# Error of a single lumped pi section for a via

## Problem

A through-silicon via and its return conductor form a uniform line of length $L$.

(a) Find, by two independent methods, the pi section that has the same terminal behaviour as the line, and the leading error made by using the line's total impedance and admittance as the elements of the section.

(b) State what each method assumes.

(c) Evaluate the errors for a model via of length 100 µm in high-resistivity silicon at 100 GHz.

## Conventions and result

Voltages and currents are phasors with time dependence $e^{j\omega t}$, where $\omega=2\pi f$. The coordinate $x$ runs along the via from port 1 at $x=0$ to port 2 at $x=L$. The port voltages $V_1$ and $V_2$ are measured against the return conductor. The current $I_1$ flows into port 1, and $I_2$ flows out of port 2.

The line has series impedance $z$ and shunt admittance $y$ per unit length. Both are nonzero complex numbers that may depend on frequency but do not depend on $x$. Define the totals, the propagation constant $\gamma$ and the complex electrical length $\theta$ by

$$Z=zL,\qquad Y=yL,\qquad \gamma^2=zy,\qquad \theta=\gamma L,\qquad \theta^2=ZY. \tag{1}$$

A pi section consists of a series impedance $Z_s$ and a total shunt admittance $Y_p$, with $Y_p/2$ at each port. The **simple pi** has $Z_s=Z$ and $Y_p=Y$. The **equivalent pi** has the elements $Z_\pi$ and $Y_\pi$ that reproduce the terminal relations of the line. The result to be derived is

$$\boxed{Z_\pi=Z\,\frac{\sinh\theta}{\theta},\qquad Y_\pi=Y\,\frac{\tanh(\theta/2)}{\theta/2}.} \tag{2}$$

Both factors are even in $\theta$, so the sign chosen for the square root in (1) does not affect them. The errors of the simple pi are defined relative to the equivalent elements:

$$\delta_Z=\frac{Z-Z_\pi}{Z_\pi},\qquad \delta_Y=\frac{Y-Y_\pi}{Y_\pi}. \tag{3}$$

Their leading magnitudes will be shown to be $|\gamma L|^2/6$ and $|\gamma L|^2/12$.

## (a) First derivation: travelling waves and the chain matrix

The method is to solve the differential equations of the line and to match the resulting terminal relations to those of a pi section.

### Step A1. Solve the line equations

Over a length $dx$ the voltage drops by $zI\,dx$, and a current $yV\,dx$ passes to the return conductor. This gives the telegrapher's equations

$$\frac{dV}{dx}=-zI,\qquad \frac{dI}{dx}=-yV. \tag{4}$$

Differentiating the first and inserting the second gives $d^2V/dx^2=\gamma^2V$. Since $\gamma\ne0$, the two exponentials $e^{\mp\gamma x}$ are independent solutions. The current follows from the first of equations (4):

$$V=V_+e^{-\gamma x}+V_-e^{\gamma x},\qquad I=\frac{V_+e^{-\gamma x}-V_-e^{\gamma x}}{Z_0}.$$

Here the characteristic impedance is $Z_0=z/\gamma$. By (1) it can be written in two further ways:

$$Z_0=\frac{Z}{\theta}=\frac{\theta}{Y}. \tag{5}$$

### Step A2. Relate the two ports

At $x=L$ the voltage and current are $V_2$ and $I_2$. Adding and subtracting the expressions for $V$ and $Z_0I$ there fixes the two amplitudes:

$$V_+=\tfrac12(V_2+Z_0I_2)\,e^{\theta},\qquad V_-=\tfrac12(V_2-Z_0I_2)\,e^{-\theta}.$$

At $x=0$ we have $V_1=V_++V_-$ and $I_1=(V_+-V_-)/Z_0$. Collecting the exponentials into hyperbolic functions gives the chain matrix of the line:

$$\begin{pmatrix}V_1\\ I_1\end{pmatrix}=\begin{pmatrix}\cosh\theta & Z_0\sinh\theta\\ Z_0^{-1}\sinh\theta & \cosh\theta\end{pmatrix}\begin{pmatrix}V_2\\ I_2\end{pmatrix}. \tag{6}$$

### Step A3. Write the same relation for a pi section

The series branch carries the output current together with the current of the shunt at port 2, so its current is $I_s=I_2+Y_pV_2/2$. The input quantities are $V_1=V_2+Z_sI_s$ and $I_1=I_s+Y_pV_1/2$. Eliminating $I_s$ gives

$$\begin{pmatrix}V_1\\ I_1\end{pmatrix}=\begin{pmatrix}1+\tfrac12Z_sY_p & Z_s\\ Y_p\left(1+\tfrac14Z_sY_p\right) & 1+\tfrac12Z_sY_p\end{pmatrix}\begin{pmatrix}V_2\\ I_2\end{pmatrix}. \tag{7}$$

### Step A4. Match the entries

The two networks behave alike for arbitrary $V_2$ and $I_2$ when the matrices (6) and (7) are equal. The upper right entries, with (5), give

$$Z_\pi=Z_0\sinh\theta=Z\,\frac{\sinh\theta}{\theta}.$$

The diagonal entries give $Z_\pi Y_\pi/2=\cosh\theta-1$. Take $\sinh\theta\neq0$ and use the identity $(\cosh\theta-1)/\sinh\theta=\tanh(\theta/2)$. Then

$$Y_\pi=\frac{2}{Z_0}\tanh\frac{\theta}{2}=Y\,\frac{\tanh(\theta/2)}{\theta/2}.$$

Both unknowns are now fixed, and the lower left entry remains to be checked. Since $1+Z_\pi Y_\pi/4=(1+\cosh\theta)/2=\cosh^2(\theta/2)$,

$$Y_\pi\left(1+\tfrac14Z_\pi Y_\pi\right)=\frac{2}{Z_0}\sinh\frac{\theta}{2}\cosh\frac{\theta}{2}=\frac{\sinh\theta}{Z_0}.$$

All four entries agree, which proves (2) without any expansion in $\theta$.

### Step A5. Expand for a short line

The Taylor series $\sinh t=t+t^3/6+t^5/120+\dots$ and $\tanh t=t-t^3/3+2t^5/15-\dots$, taken at $t=\theta$ and $t=\theta/2$ respectively, give

$$\frac{Z_\pi}{Z}=1+\frac{\theta^2}{6}+\frac{\theta^4}{120}+O(\theta^6),\qquad \frac{Y_\pi}{Y}=1-\frac{\theta^2}{12}+\frac{\theta^4}{120}+O(\theta^6).$$

The errors (3) require the reciprocals. The reciprocal of $1+p\theta^2+q\theta^4$ is $1-p\theta^2+(p^2-q)\theta^4+O(\theta^6)$, so

$$\delta_Z=-\frac{\theta^2}{6}+\frac{7\theta^4}{360}+O(\theta^6),\qquad \delta_Y=\frac{\theta^2}{12}-\frac{\theta^4}{720}+O(\theta^6). \tag{8}$$

To leading order, therefore,

$$\boxed{|\delta_Z|\simeq\frac{|\gamma L|^2}{6},\qquad |\delta_Y|\simeq\frac{|\gamma L|^2}{12}.} \tag{9}$$

The leading terms have opposite signs. On a lossless line $\gamma=j\beta$ with real $\beta$, and $\theta^2=-(\beta L)^2$ is negative. For a short lossless line the simple pi thus overstates the series reactance and understates the shunt susceptance.

## (a) Second derivation: node elimination in a ladder

The method is to build the line from small lumped cells and to remove the internal nodes by Kirchhoff's current law. It uses no result of the first derivation.

### Step B1. Divide the via into cells

Cut the line into $N=2^n$ identical cells, each a simple pi. Each cell has a series impedance $A_0$ and a shunt admittance $B_0$ at each of its two ends:

$$A_0=\frac{Z}{N},\qquad B_0=\frac{Y}{2N}.$$

In this derivation the distributed line is defined as the limit of this ladder for $N\to\infty$ at fixed $Z$ and $Y$.

### Step B2. Merge two neighbouring cells

Take two identical pi sections with elements $A$ and $B$ in cascade. Let the outer nodes have voltages $V_a$ and $V_b$, and the middle node $V_m$. The middle node carries the shunt admittance $2B$, so the current law there reads

$$\frac{V_m-V_a}{A}+\frac{V_m-V_b}{A}+2BV_m=0.$$

With the abbreviation $u=1+AB$, and for $u\neq0$, its solution is $V_m=(V_a+V_b)/(2u)$. The voltage across the first series branch is then

$$V_a-V_m=\frac{(V_a-V_b)+2(u-1)V_a}{2u}.$$

The current entering at node $a$ is $I_a=BV_a+(V_a-V_m)/A$. Using $u-1=AB$,

$$I_a=\left(B+\frac{B}{u}\right)V_a+\frac{V_a-V_b}{2uA}. \tag{10}$$

The current entering at node $b$ follows by interchanging $a$ and $b$. These are the node equations of a single pi section with series impedance $2uA$ and end admittances $B(1+u)/u$.

Merging the cells in pairs halves their number and leaves them identical, so the operation can be repeated. If $A_k$ and $B_k$ are the elements after $k$ rounds and $u_k=1+A_kB_k$, then

$$A_{k+1}=2u_kA_k,\qquad B_{k+1}=\frac{1+u_k}{u_k}\,B_k. \tag{11}$$

Multiplying these gives $A_{k+1}B_{k+1}=2(1+u_k)(u_k-1)$. The sequence $u_k$ therefore obeys a recursion of its own:

$$u_{k+1}=2u_k^2-1,\qquad u_0=1+\frac{\theta^2}{2N^2}. \tag{12}$$

After $n$ rounds one section is left. Call its series impedance $Z_N=A_n$ and its total shunt admittance $Y_N=2B_n$. Because $2^n=N$, equations (11) give

$$\frac{Z_N}{Z}=\prod_{k=0}^{n-1}u_k,\qquad \frac{Y_N}{Y}=\prod_{k=0}^{n-1}\frac{1+u_k}{2u_k}. \tag{13}$$

### Step B3. Obtain the leading coefficients from a geometric sum

Equation (12) can be written as $u_{k+1}-1=4(u_k-1)+2(u_k-1)^2$. To first order in $\theta^2$, each round multiplies $u_k-1$ by four:

$$u_k-1=\frac{4^k\,\theta^2}{2N^2}+O(\theta^4).$$

To the same order, a factor of the first product in (13) is $1+(u_k-1)$ and a factor of the second is $1-(u_k-1)/2$. Both products are governed by the sum

$$\sum_{k=0}^{n-1}\frac{4^k}{2N^2}=\frac{4^n-1}{6N^2}=\frac16\left(1-\frac1{N^2}\right).$$

It follows that

$$\frac{Z_N}{Z}=1+\frac{\theta^2}{6}\left(1-\frac1{N^2}\right)+O(\theta^4),\qquad \frac{Y_N}{Y}=1-\frac{\theta^2}{12}\left(1-\frac1{N^2}\right)+O(\theta^4). \tag{14}$$

The opposite signs and the ratio of two between the corrections are thus present in each round of merging.

### Step B4. Evaluate the products in closed form

Define $\varphi$ by $\sinh(\varphi/2)=\theta/(2N)$, on the principal branch of the inverse function. Then $\cosh\varphi=1+2\sinh^2(\varphi/2)=u_0$. The recursion (12) is the double-argument formula for the hyperbolic cosine, so by induction $u_k=\cosh(2^k\varphi)$. With $t=2^k\varphi$, the multipliers in (11) become

$$2u_k=\frac{\sinh 2t}{\sinh t},\qquad \frac{1+u_k}{u_k}=\frac{\tanh t}{\tanh(t/2)}.$$

The numerator of each round cancels the denominator of the next, and the products telescope:

$$Z_N=\frac{Z}{N}\,\frac{\sinh N\varphi}{\sinh\varphi},\qquad Y_N=\frac{Y}{N}\,\frac{\tanh(N\varphi/2)}{\tanh(\varphi/2)}. \tag{15}$$

### Step B5. Pass to the distributed line

Put $w=\cosh(\varphi/2)=\sqrt{1+\theta^2/(4N^2)}$. The definition of $\varphi$ and the series of the inverse hyperbolic sine give

$$N\varphi=\theta-\frac{\theta^3}{24N^2}+O(N^{-4}),\qquad N\sinh\varphi=\theta w,\qquad N\tanh\frac{\varphi}{2}=\frac{\theta}{2w}. \tag{16}$$

Take $0<|\theta|<\pi$. For sufficiently large $N$, (16) gives $|N\varphi|<\pi$. Each argument $2^k\varphi$ with $k\le n-1$ is then nonzero and has modulus below $\pi/2$, where neither the hyperbolic cosine nor the hyperbolic sine vanishes. Every division in Steps B2 and B4 is therefore permitted.

As $N\to\infty$, we have $N\varphi\to\theta$ and $w\to1$. Equations (15) become

$$Z_N\to Z\,\frac{\sinh\theta}{\theta},\qquad Y_N\to Y\,\frac{\tanh(\theta/2)}{\theta/2},$$

which is (2).

On any closed disc about $\theta=0$ of radius less than $\pi$, the ratios $Z_N/Z$ and $Y_N/Y$ are analytic for large $N$ and converge uniformly. By Weierstrass's theorem their Taylor coefficients converge too. The limit of (14) therefore gives $Z_\pi/Z=1+\theta^2/6+O(\theta^4)$ and $Y_\pi/Y=1-\theta^2/12+O(\theta^4)$. Taking reciprocals gives $\delta_Z\simeq-\theta^2/6$ and $\delta_Y\simeq\theta^2/12$, and hence (9).

### Step B6. Deduce the error of a ladder of several sections

Define the errors of the finite ladder as in (3). Dividing (14) by its limit gives

$$\delta_Z^{(N)}=\frac{Z_N}{Z_\pi}-1=-\frac{\theta^2}{6N^2}+O(\theta^4),\qquad \delta_Y^{(N)}=\frac{Y_N}{Y_\pi}-1=\frac{\theta^2}{12N^2}+O(\theta^4). \tag{17}$$

Doubling the number of sections divides both leading errors by four. The case $N=1$ is the simple pi.

## (b) What each route assumes

### Premises shared by both routes

1. The structure is linear and is driven at one frequency. The elements (2) are to be evaluated at that frequency.
2. Each cross-section is described by one voltage and one current, with the opposite current in the return conductor.
3. The coupling is local: the voltage drop in a slice is set by the current in that slice, and its shunt current by the voltage there.
4. The line is uniform, and the two-port contains no additional elements for pads or end fields.

Neither route requires $z$ and $y$ to be imaginary, so both include conductor loss and substrate loss.

Without uniformity the coefficients in (9) can change. To see this, keep the totals $Z$ and $Y$ but place the whole admittance at the midpoint, between two impedances $Z/2$. Step B2 applies with $A=Z/2$ and $2B=Y$, with the outer shunts omitted, so that $u=1+\theta^2/4$. By (10) the equivalent series impedance is $Z(1+\theta^2/4)$ and the total shunt admittance is $Y/(1+\theta^2/4)$. Both leading errors then have magnitude $|\theta|^2/4$.

### Premises of the wave route

This route takes the continuum equations (4) as its starting point. It needs $\gamma\ne0$, so that the two waves are independent and $Z_0$ is defined. The matching in Step A4 divides by $\sinh\theta$ and places no upper limit on $|\theta|$.

The zeros of $\sinh\theta$ lie at $\theta=jm\pi$ with integer $m$, so the division is permitted whenever $\operatorname{Re}\theta\ne0$. For odd $m$ no pi section with finite elements exists: the upper right entry of (6) demands $Z_s=0$, which makes the diagonal of (7) equal to $1$, whereas $\cosh\theta=-1$.

The expansion in Step A5 has a narrower range. The poles of $\theta/\sinh\theta$ nearest the origin are at $\pm j\pi$, and those of $(\theta/2)\coth(\theta/2)$ are at $\pm2j\pi$. The series (8) for $\delta_Z$ thus converges for $|\theta|<\pi$, and that for $\delta_Y$ for $|\theta|<2\pi$. Equation (9) gives their leading terms as $\theta\to0$.

### Premises of the ladder route

This route assumes Kirchhoff's laws for lumped elements and identifies the via with the limit of a ladder of identical cells. It uses neither a differential equation nor a characteristic impedance. The parameter $\theta$ enters through the product $ZY$, and the hyperbolic functions enter as the solution of the recursion (12).

The number of cells is a power of two, so that pairwise merging ends in one section. Each elimination requires $u_k\neq0$. For $0<|\theta|<\pi$, Step B5 establishes this condition at sufficiently large $N$ and takes the limit, so this route proves (2) in that range. It also supplies the errors (17) of a finite ladder to leading order as $\theta\to0$.

## (c) A via of length 100 µm at 100 GHz

### The model

Take a coaxial model via with the following assumed parameters:

- a metal core of radius $r_1=$ 5 µm;
- an insulating liner of thickness 0.5 µm and relative permittivity $\varepsilon_{\rm ox}=$ 4, with outer radius $r_2$;
- silicon of resistivity $\rho=$ 1000 Ω cm, extending to a metal return wall at $r_3=$ 25 µm;
- a conductivity $\sigma_m=$ 5 × 10⁷ S/m for both metals.

For silicon take the compiled static dielectric constant $\varepsilon_{\rm Si}=$ 11.7 (Ioffe Institute), assumed to apply at the working frequency.

In the model the transverse fields are quasi-static and the permeability is $\mu_0$ throughout. The silicon has no depletion layer and carries no axial current. Each metal surface is assigned the surface impedance $(1+j)R_s$, with $R_s=\sqrt{\omega\mu_0/(2\sigma_m)}$. Adding the two surface contributions to the coaxial inductive reactance gives

$$z=\frac{j\omega\mu_0}{2\pi}\ln\frac{r_3}{r_1}+\frac{(1+j)R_s}{2\pi}\left(\frac1{r_1}+\frac1{r_3}\right).$$

The radial current crosses the liner and the silicon in series, so

$$\frac1y=\frac{\ln(r_2/r_1)}{2\pi j\omega\varepsilon_0\varepsilon_{\rm ox}}+\frac{\ln(r_3/r_2)}{2\pi\left(1/\rho+j\omega\varepsilon_0\varepsilon_{\rm Si}\right)}.$$

The values below belong to this model.

### One section

The electrical length is $\theta=$ 0.00610 + $j$ 0.685, with $|\theta|^2=$ 0.469. Equations (1) and (2) give the elements:

| Element | Simple pi | Equivalent pi |
|---|---|---|
| Series impedance (Ω) | 0.339 + $j$ 20.6 | 0.286 + $j$ 19.0 |
| Total shunt admittance (mS) | 0.0296 + $j$ 22.8 | 0.0483 + $j$ 23.7 |

The magnitudes of the errors, in percent, are:

| Error | Leading term (9) | Two terms of (8) | From (2) and (3) |
|---|---|---|---|
| Series | 7.82 | 8.25 | 8.27 |
| Shunt | 3.91 | 3.94 | 3.94 |

The simple pi has too large a series reactance and too small a shunt susceptance, in agreement with the signs found in Step A5 for a lossless line.

If the liner and both losses are removed from the model, the logarithms cancel in the product $zy$. Then $\theta=j\beta L$ with $\beta L=\omega L\sqrt{\mu_0\varepsilon_0\varepsilon_{\rm Si}}=$ 0.717, whatever the radii. The leading errors in that case are 8.57 % and 4.28 %, and both scale as $f^2L^2$.

### Meeting a tolerance

Require both element errors of the full model to stay below 1 %. At leading order the series error is the larger one, so it sets the limit. For a fractional tolerance $\eta$, equation (9) gives $L\le\sqrt{6\eta}/|\gamma|$, which allows a single section up to a length of 35.8 µm at this frequency.

Both errors follow their leading terms (9) on a short via, as the plot of $|\delta_Z|$ and $|\delta_Y|$ against $L$ shows for the model's cross-section at 100 GHz. The series error reaches the tolerance first, near 36 µm, where its leading term is still accurate. On longer vias it rises well above that term as $\theta$ nears the pole at $j\pi$, while the shunt error stays close to $|\gamma L|^2/12$.

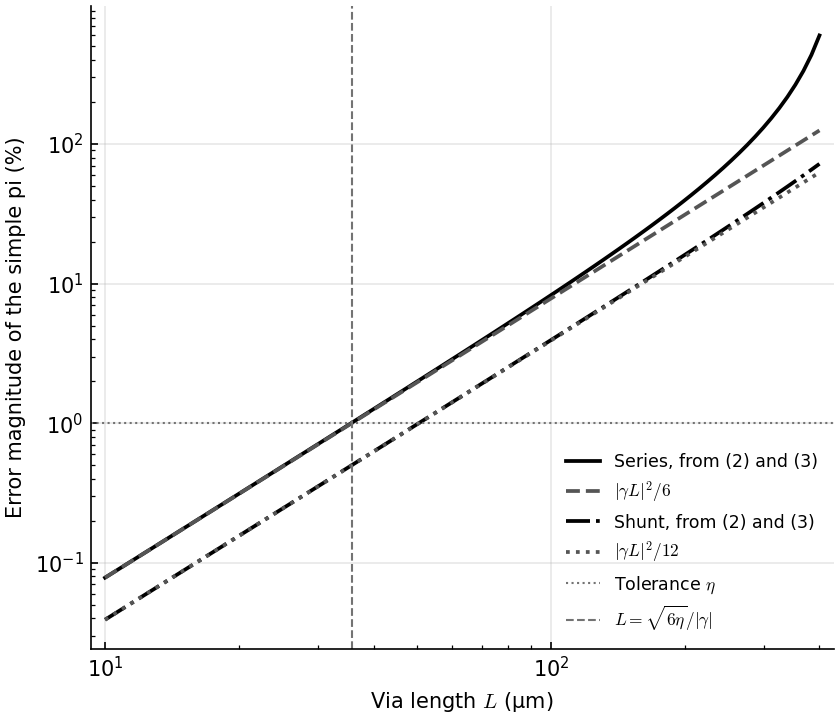

For the full length, the closed forms (15) and the leading terms (17) give the following error magnitudes, in percent:

| $N$ | Series, from (15) | Series, from (17) | Shunt, from (15) | Shunt, from (17) |
|---|---|---|---|---|
| 1 | 8.27 | 7.82 | 3.94 | 3.91 |
| 2 | 1.92 | 1.95 | 0.948 | 0.977 |
| 4 | 0.472 | 0.489 | 0.235 | 0.244 |
| 8 | 0.117 | 0.122 | 0.0586 | 0.0611 |

One section fails the tolerance on both elements, and two sections fail it on the series element. Among ladders with $N$ a power of two, four sections are the fewest that meet it.